# How to choose a screening setting from a target line

You want to model electrons in a uniform gas, including exchange, the energy effect of exchanging identical electrons. Your requirement is that the density of states $g$ at the Fermi energy (the number of states per unit energy at the edge of filling) keeps at least 90% of its free-electron value $g_0$. One setting must serve three gases.

Their densities are labelled by $r_s$, the radius of a sphere holding one electron on average. There are two settings to try: weaken the long-range repulsion by a factor $e^{-\kappa u}$ at distance $u$, or blur the edge between filled and empty states. That edge lies at the Fermi wave number $k_F$.

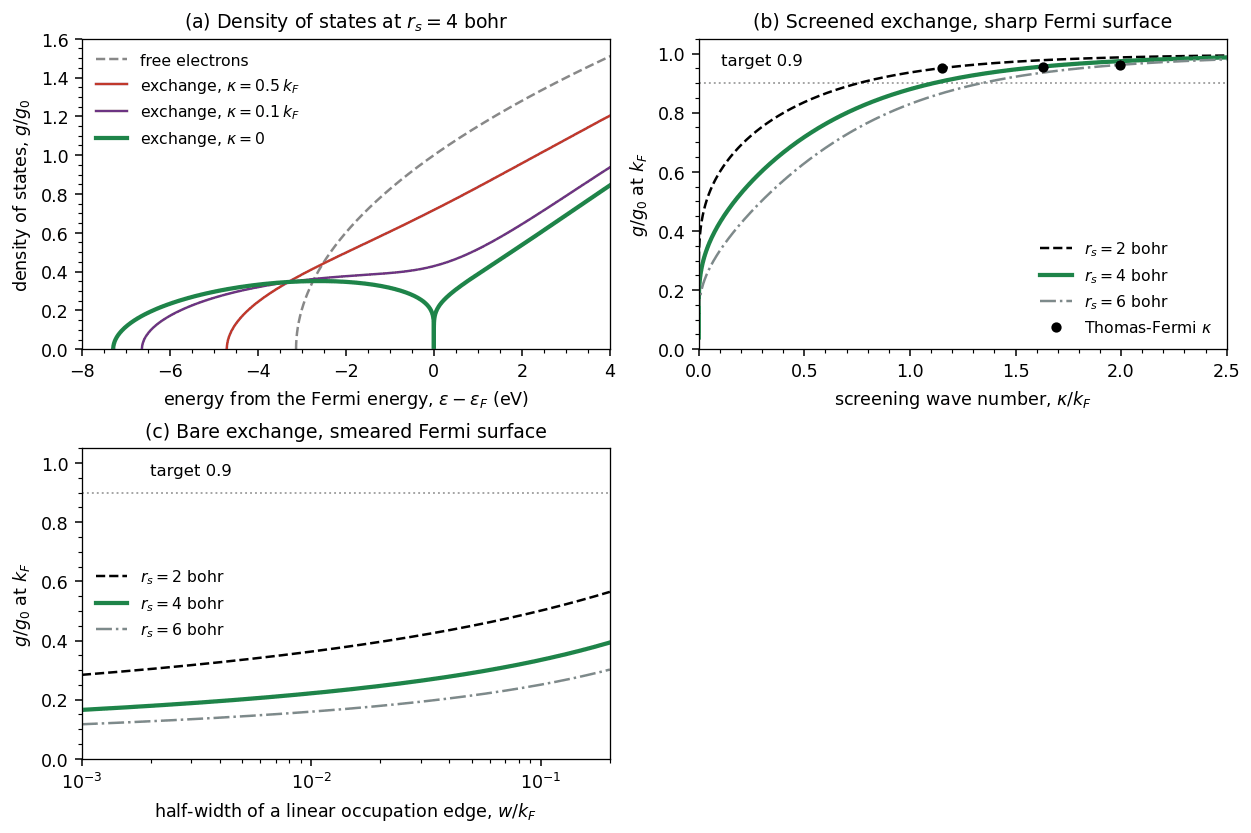

**1. Find what needs repair.** In panel (a), follow the thick green curve to zero energy. Unscreened exchange makes energy rise ever more steeply with wave number there, so the states are spread ever more thinly. The purple and red curves show screening filling the notch.

**2. Link the panels.** Read the red curve's height at zero energy. Now go to panel (b) and read the green curve at $\kappa/k_F=0.5$. The heights agree because both describe the same gas with the same screening. Green means "no screening" in (a), but "$r_s=4$ bohr" in (b) and (c).

**3. Reject a setting that cannot deliver.** In (c), the occupation falls linearly from full to empty between $k_F-w$ and $k_F+w$. Check the right-hand edge, where the blur is widest: how far is even the best curve from the dotted target? Within this range, blurring is ruled out.

**4. Read the crossings.** In (b), the green curve meets the target near $\kappa/k_F=1.1$. Find the other two crossings. The most dilute gas, $r_s=6$ bohr, needs the largest *ratio*.

**5. Undo the scaling.** Your setting is a single $\kappa$, but the axis shows $\kappa/k_F$, and $k_F$ differs between gases. Multiply each crossing by its own $k_F$:

| $r_s$ (bohr) | $k_F$ (bohr$^{-1}$) | minimum $\kappa$ (bohr$^{-1}$) |
|---|---|---|
| 2 | 0.96 | your crossing × 0.96 |
| 4 | 0.48 | $1.1\times0.48\approx0.53$ |
| 6 | 0.32 | your crossing × 0.32 |

The order reverses. The densest gas now makes the strictest demand.

**6. Choose, then check.** Take $\kappa=0.8$ bohr$^{-1}$, which leaves a small margin. For $r_s=2$ bohr this means $\kappa/k_F=0.8/0.96\approx0.83$; the black dashed curve is above the target there. The other two gases land further right, at about 1.7 and 2.5, and also pass.

So set $\kappa=0.8$ bohr$^{-1}$, a screening length $1/\kappa$ of 1.25 bohr, and keep the edge sharp. This choice is for a model with fixed screening; in a real metal, screening also depends on frequency.